\section*{Transition-state composition and charge from a rate law}

\textbf{Conventions.} The rate $r$ is the number of turnovers per unit time and per unit volume, or per unit area for a reaction at a surface. The symbol $c_i$ is the concentration of a dissolved species $X_i$ or the areal density of a surface species. The charge number $z_i$ counts elementary charges. Among forms that interconvert by fast equilibria, the \emph{dominant} species is the one that holds nearly all the material, so that its $c_i$ equals the amount supplied. The solvent is water, W, and $\mathrm{H^+}$ stands for the hydrated proton without its water. Temperature, activity coefficients, surface potential and the activities of water and of the oxide lattice are the same in all runs. Compositions are therefore stated up to water molecules and neutral formula units of the lattice. The double dagger $\ddagger$ marks a transition state.

\subsection*{Problem 1. One transition state}

A reaction passes through a single rate-determining transition state, which is in quasi-equilibrium with the dominant species. Reverse crossing is left out. Show that the orders of the rate law give the composition and charge of the transition state. Then show that it does not matter whether the acidity is expressed by $\mathrm{H^+}$ or by $\mathrm{OH^-}$.

\textbf{Solution.} Write the formation of the transition state from the dominant species as
\begin{equation}
\sum_i n_i X_i + n_W \mathrm{W} \rightleftharpoons \ddagger .
\label{eq:form}
\end{equation}
A negative $n_i$ means that $X_i$ is released before the transition state is reached. The law of mass action gives
\begin{equation}
c_\ddagger = K_\ddagger \prod_i c_i^{\,n_i},
\end{equation}
where the constant activities, activity coefficients and standard values are contained in $K_\ddagger$. Transition-state theory sets the rate equal to a frequency $\nu=k_BT/h$ times $c_\ddagger$, so
\begin{equation}
r = k\prod_i c_i^{\,n_i}, \qquad k=\nu K_\ddagger .
\label{eq:power}
\end{equation}
The orders of the rate law are thus the coefficients in \eqref{eq:form}. If the $c_i$ can be varied independently, each order follows from
\begin{equation}
n_i = \frac{\partial \ln r}{\partial \ln c_i}.
\label{eq:order}
\end{equation}
Let $a_{ei}$ be the number of atoms of element $e$ in $X_i$. Conservation of atoms and charge in \eqref{eq:form} requires
\begin{equation}
a_{e\ddagger} = \sum_i n_i a_{ei} + n_W a_{eW}, \qquad
z_\ddagger = \sum_i n_i z_i .
\label{eq:comp}
\end{equation}
The number $n_W$ stays unknown, because the activity of water was not varied. The charge is free of this uncertainty, because water is neutral.

For the second part, the ion product of water makes $c_{\mathrm{OH^-}}$ proportional to $1/c_{\mathrm{H^+}}$. Order $n$ in $\mathrm{H^+}$ is therefore order $-n$ in $\mathrm{OH^-}$. The first description contributes $n\,\mathrm{H}$ and charge $+n$. The second contributes $-n\,\mathrm{OH}$ and charge $(-n)(-1)=+n$. Adding $n\,\mathrm{H_2O}$ to $-n\,\mathrm{OH}$ gives $n\,\mathrm{H}$, so the two compositions differ by water alone.

\subsection*{Problem 2. Negative and fractional orders}

In a model solution the dominant species are the complex $\mathrm{QL^{2+}}$, the neutral dimer $\mathrm{D_2}$, the neutral ligand L and $\mathrm{H^+}$. The rate law is
\begin{equation}
r = k\,\frac{[\mathrm{QL^{2+}}]\,[\mathrm{D_2}]^{1/2}\,[\mathrm{H^+}]}{[\mathrm{L}]} .
\label{eq:frac}
\end{equation}
Find the composition and charge of the transition state, and give a mechanism that produces this law.

\textbf{Solution.} By \eqref{eq:comp} the composition is
\begin{equation}
\mathrm{QL} + \tfrac12\mathrm{D_2} + \mathrm{H} - \mathrm{L} = \mathrm{QDH},
\end{equation}
and the charge is $2+0+1-0=+3$. The half order stands for one D unit taken from a dimer, and the order $-1$ stands for a ligand that has left.

One suitable mechanism has three fast equilibria and one slow step:
\begin{align}
\mathrm{QL^{2+}} &\rightleftharpoons \mathrm{Q^{2+}}+\mathrm{L} && (K_a), \\
\mathrm{D_2} &\rightleftharpoons 2\,\mathrm{D} && (K_b), \\
\mathrm{D}+\mathrm{H^+} &\rightleftharpoons \mathrm{DH^+} && (K_c), \\
\mathrm{Q^{2+}}+\mathrm{DH^+} &\rightarrow \text{products} && (k_s).
\end{align}
The minor species are $[\mathrm{Q^{2+}}]=K_a[\mathrm{QL^{2+}}]/[\mathrm{L}]$ and $[\mathrm{DH^+}]=K_c\,(K_b[\mathrm{D_2}])^{1/2}[\mathrm{H^+}]$. Their product times $k_s$ is \eqref{eq:frac} with $k=k_sK_aK_cK_b^{1/2}$. The slow step joins $\mathrm{Q^{2+}}$ and $\mathrm{DH^+}$, whose sum is $\mathrm{QDH^{3+}}$, as found from the orders.

\subsection*{Problem 3. Why the species must be dominant}

A neutral surface site M is protonated in a fast equilibrium with constant $K$, and the protonated site reacts with rate constant $k$:
\begin{equation}
\mathrm{M}+\mathrm{H^+}\rightleftharpoons\mathrm{MH^+}, \qquad
\mathrm{MH^+}\rightarrow\text{products}.
\end{equation}
The total density is $m_T=[\mathrm{M}]+[\mathrm{MH^+}]$. Express the rate through $m_T$, and read off the transition state at low and at high acidity.

\textbf{Solution.} The equilibrium and the site balance give $[\mathrm{MH^+}]=K[\mathrm{H^+}]m_T/(1+K[\mathrm{H^+}])$, hence
\begin{equation}
r=\frac{kK\,m_T[\mathrm{H^+}]}{1+K[\mathrm{H^+}]}, \qquad
\frac{\partial\ln r}{\partial\ln[\mathrm{H^+}]}=\frac{1}{1+K[\mathrm{H^+}]} .
\label{eq:total}
\end{equation}
For $K[\mathrm{H^+}]\ll1$ the dominant site is M, and $r=kK[\mathrm{M}][\mathrm{H^+}]$. The transition state is $\mathrm{M}+\mathrm{H^+}$, with charge $+1$.

For $K[\mathrm{H^+}]\gg1$ the dominant site is $\mathrm{MH^+}$, and $r=k[\mathrm{MH^+}]$. The order in $\mathrm{H^+}$ has dropped to zero, yet the transition state is again $\mathrm{MH^+}$ with charge $+1$. Had M been inserted as the species of order one, the proton and its charge would have been lost.

The reciprocal of \eqref{eq:total} is
\begin{equation}
\frac1r=\frac{1}{kK\,m_T[\mathrm{H^+}]}+\frac{1}{k\,m_T} .
\label{eq:false}
\end{equation}
It has two terms although there is one transition state. They arise from the use of the total density: in the free density, $r=kK[\mathrm{M}][\mathrm{H^+}]$ at every acidity.

\subsection*{Problem 4. Additive terms in the rate}

Several transition states, numbered $j$, lead in parallel from the same dominant species to the products. Find the rate law and the meaning of a measured order. Apply the result to $r=k_0[\mathrm{M}]+k_H[\mathrm{M}][\mathrm{H^+}]$, where M is dominant and neutral.

\textbf{Solution.} Turnovers through different transition states add, and each path obeys \eqref{eq:power}:
\begin{equation}
r=\sum_j r_j, \qquad r_j=k_j\prod_i c_i^{\,n_{ij}} .
\label{eq:par}
\end{equation}
Each term has its own composition $\sum_i n_{ij}X_i$ and charge $\sum_i n_{ij}z_i$. Two transition states with equal exponents merge into one term, so the number of terms is a lower bound on the number of parallel transition states. Differentiation of \eqref{eq:par} gives
\begin{equation}
\frac{\partial\ln r}{\partial\ln c_i}=\sum_j f_j\,n_{ij}, \qquad f_j=\frac{r_j}{r} .
\end{equation}
A measured order is thus the mean of the $n_{ij}$, weighted by the share of the rate on each path.

In the example the first term belongs to a transition state M with charge 0, and the second to $\mathrm{MH^+}$ with charge $+1$. The measured order in $\mathrm{H^+}$ is $k_H[\mathrm{H^+}]/(k_0+k_H[\mathrm{H^+}])$. It equals $1/2$ where $k_H[\mathrm{H^+}]=k_0$. There it describes two equally used paths and not half a proton in one transition state.

\subsection*{Problem 5. Additive terms in the reciprocal rate}

A reaction runs through a chain of states $I_0,I_1,\dots,I_N$, where $I_0$ is the dominant reactant and $I_N$ the product. Step $j$ leads from $I_{j-1}$ to $I_j$ and may take up or release other dominant species. Each step is of first order in the $I$ species it consumes, in both directions. The intermediates are minor and in a steady state, and the product is so dilute that its return is left out. Find $1/r$, and test the result on
\begin{equation}
\mathrm{A}+\mathrm{X}\rightleftharpoons I_1+\mathrm{Y},\qquad
I_1\rightleftharpoons I_2,\qquad
I_2+\mathrm{Z}\rightarrow\text{product}.
\label{eq:chain}
\end{equation}

\textbf{Solution.} Let $\zeta_j$ be the density of $I_j$ divided by the value it would have in equilibrium with the dominant species. Then $\zeta_0=1$ and $\zeta_N=0$. Let $R_j$ be the forward rate of step $j$ when $\zeta_{j-1}=1$. By Problem 1,
\begin{equation}
R_j=k_j'\prod_i c_i^{\,n_{ij}},
\label{eq:R}
\end{equation}
where the $n_{ij}$ give the composition of transition state $j$. The actual forward rate is $R_j\zeta_{j-1}$. The reverse rate is proportional to $\zeta_j$, and detailed balance makes it equal to the forward rate when $\zeta_{j-1}=\zeta_j=1$, so it is $R_j\zeta_j$. In the steady state every step has the same net rate:
\begin{equation}
r=R_j(\zeta_{j-1}-\zeta_j), \qquad j=1,\dots,N .
\end{equation}
Division by $R_j$ and summation over $j$ leave $\zeta_0-\zeta_N=1$ on the right-hand side, so
\begin{equation}
\frac1r=\sum_{j=1}^{N}\frac1{R_j} .
\label{eq:series}
\end{equation}
Each term belongs to one of the consecutive transition states, and terms with equal exponents merge. The measured order is
\begin{equation}
\frac{\partial\ln r}{\partial\ln c_i}=\sum_j w_j\,n_{ij}, \qquad w_j=\frac{r}{R_j}, \qquad \sum_j w_j=1 .
\label{eq:w}
\end{equation}
A transition state is rate-determining when its $w_j$ is close to 1, that is, when its $R_j$ is much smaller than the others.

For \eqref{eq:chain}, let $k_j$ and $k_{-j}$ be the forward and reverse rate constants. The equilibrium densities of $I_1$ and $I_2$ give
\begin{equation}
R_1=k_1[\mathrm{A}][\mathrm{X}],\quad
R_2=\frac{k_1k_2}{k_{-1}}\frac{[\mathrm{A}][\mathrm{X}]}{[\mathrm{Y}]},\quad
R_3=\frac{k_1k_2k_3}{k_{-1}k_{-2}}\frac{[\mathrm{A}][\mathrm{X}][\mathrm{Z}]}{[\mathrm{Y}]} .
\end{equation}
Direct solution of the two steady-state equations for $I_1$ and $I_2$ gives the same $r$ as \eqref{eq:series}. The three transition states have compositions $\mathrm{A+X}$, $\mathrm{A+X-Y}$ and $\mathrm{A+X+Z-Y}$.

Reading consecutive transition states from a measured $1/r$ presupposes such a chain and free densities. Equation \eqref{eq:false} shows that total densities can add a term without adding a transition state.

\subsection*{Problem 6. Acid-catalysed site removal, zero order in the ligand}

A model gate oxide carries isolated neutral metal-impurity sites M. An acidic cleaning bath with a neutral ligand L removes them as a neutral complex:
\begin{equation}
\mathrm{M}+\mathrm{L}\rightarrow\mathrm{ML}.
\end{equation}
M, $\mathrm{H^+}$ and L are the dominant species. The initial rates of the model are as follows.

\begin{center}
\begin{tabular}{ccccc}
Run & $[\mathrm{M}]$ / $\mathrm{nm^{-2}}$ & $[\mathrm{H^+}]$ / $\mathrm{mol\,m^{-3}}$ & $[\mathrm{L}]$ / $\mathrm{mol\,m^{-3}}$ & $r$ / $\mathrm{nm^{-2}\,s^{-1}}$ \\
1 & 0.1 & 10 & 1 & 0.0199 \\
2 & 0.2 & 10 & 1 & 0.0398 \\
3 & 0.1 & 20 & 1 & 0.0396 \\
4 & 0.1 & 10 & 2 & 0.0200
\end{tabular}
\end{center}

(a) Find the rate law. (b) Find the composition and charge of the rate-determining transition state, and state where L enters. (c) Propose a chain, and predict what happens at low $[\mathrm{L}]$. (d) Add a path in which water opens the site without acid.

\textbf{Solution.} (a) Each of runs 2 to 4 differs from run 1 in one quantity, so \eqref{eq:order} becomes a ratio of logarithms. For M it reads
\begin{equation}
n_{\mathrm M}=\frac{\ln(r_2/r_1)}{\ln([\mathrm{M}]_2/[\mathrm{M}]_1)} .
\end{equation}
The orders are 1.000 in M, 0.993 in $\mathrm{H^+}$ and 0.007 in L. The nearest whole numbers are 1, 1 and 0, so
\begin{equation}
r=k[\mathrm{M}][\mathrm{H^+}] .
\label{eq:law}
\end{equation}
Run 1 gives $k=$ 0.0199 $\mathrm{m^3\,mol^{-1}\,s^{-1}}$.

(b) Equation \eqref{eq:comp} gives
\begin{equation}
\ddagger=\mathrm{M}+\mathrm{H}, \qquad z_\ddagger=1\cdot0+1\cdot(+1)+0\cdot0=+1,
\end{equation}
up to water and lattice units. The product contains L and the transition state does not, so L is bound after the rate-determining transition state. The proton is in the transition state but not in the net reaction, so it is released again and acts as a catalyst. The rate law does not tell whether $\mathrm{MH^+}$ forms first in a fast equilibrium or whether M and $\mathrm{H^+}$ react in one step. Both routes give \eqref{eq:law} and the same composition.

(c) A chain that meets these conditions opens the site to a minor neutral form E, which the ligand captures:
\begin{align}
\mathrm{M}+\mathrm{H^+} &\rightleftharpoons \mathrm{E}+\mathrm{H^+} && (k_1,\,k_{-1}), \\
\mathrm{E}+\mathrm{L} &\rightarrow \mathrm{ML} && (k_2).
\end{align}
Equation \eqref{eq:series} gives
\begin{equation}
\frac1r=\frac{1}{k_1[\mathrm{M}][\mathrm{H^+}]}+\frac{1}{k_c[\mathrm{M}][\mathrm{L}]}, \qquad k_c=\frac{k_1k_2}{k_{-1}} .
\label{eq:two}
\end{equation}
The first term belongs to $\mathrm{M+H}$ with charge $+1$, the second to $\mathrm{M+L}$ with charge 0.

Take an assumed value $k_c=$ 40 $\mathrm{m^3\,mol^{-1}\,s^{-1}}$. Run 1 inserted in \eqref{eq:two} then gives $k_1=$ 0.0200 $\mathrm{m^3\,mol^{-1}\,s^{-1}}$, and the same two constants reproduce runs 2 to 4 within one percent. In run 1 the weight of the second transition state is $w_2=$ 0.00498, which is why the order in L is close to zero.

The two terms are equal when $[\mathrm{L}]=k_1[\mathrm{H^+}]/k_c$. At the acidity of run 1 this is 0.00500 $\mathrm{mol\,m^{-3}}$. At a ligand concentration of 0.0001 $\mathrm{mol\,m^{-3}}$, with M and $\mathrm{H^+}$ as in run 1, \eqref{eq:w} predicts order 0.980 in L and order 0.0196 in $\mathrm{H^+}$. The rate-determining transition state is now $\mathrm{M+L}$, without charge. Acid no longer speeds up the removal appreciably, because it accelerates the opening and the closing of the site by the same factor.

The full rate from \eqref{eq:two} is compared with its two limits, $k_1[\mathrm{M}][\mathrm{H^+}]$ and $k_c[\mathrm{M}][\mathrm{L}]$, as $[\mathrm{L}]$ varies at fixed $[\mathrm{M}]=$ 0.1 $\mathrm{nm^{-2}}$ and $[\mathrm{H^+}]=$ 10 $\mathrm{mol\,m^{-3}}$. Far from the crossing the rate follows the lower limit, and at the crossing it is half of either. Runs 1 and 4 lie on the plateau, where the ligand has almost no effect on the rate.

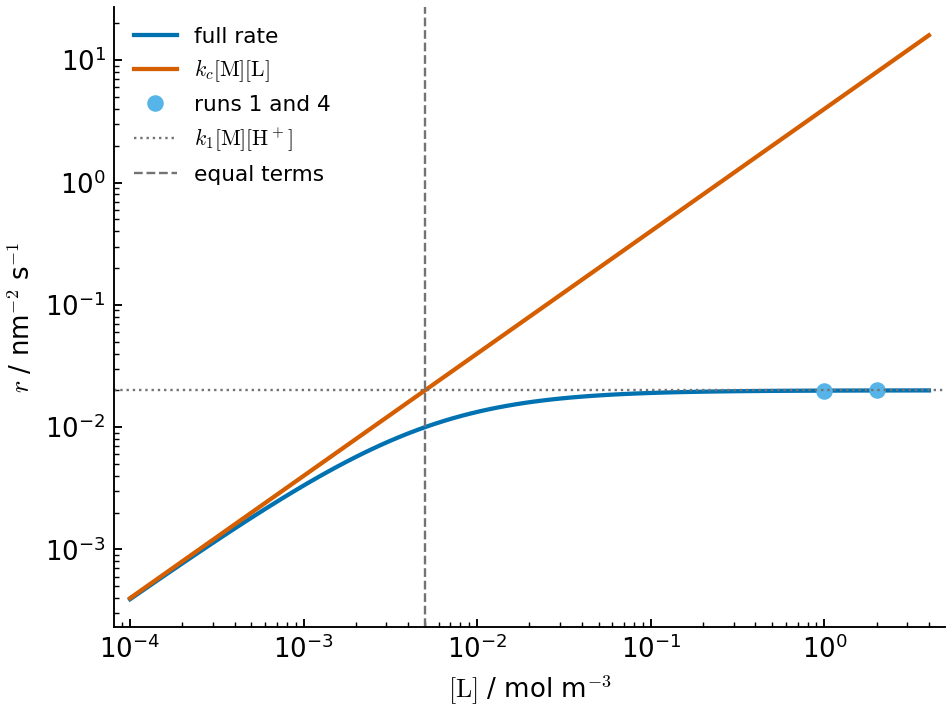

(d) Opening by water joins the same states M and E as opening by acid. The two opening rates therefore add inside the first step, as in Problem 4, and capture follows in series, as in Problem 5:
\begin{equation}
\frac1r=\frac{1}{k_0[\mathrm{M}]+k_1[\mathrm{M}][\mathrm{H^+}]}+\frac{1}{k_c[\mathrm{M}][\mathrm{L}]} .
\end{equation}
The sum in the first denominator shows two parallel transition states, M with charge 0 and $\mathrm{M+H}$ with charge $+1$. The sum of the two fractions shows that both are in series with the transition state $\mathrm{M+L}$; that they come before it is part of the proposed chain. When capture is fast and $k_1[\mathrm{H^+}]\gg k_0$, the law returns to \eqref{eq:law}: first order in acid, zero order in ligand, and a transition state $\mathrm{MH^+}$.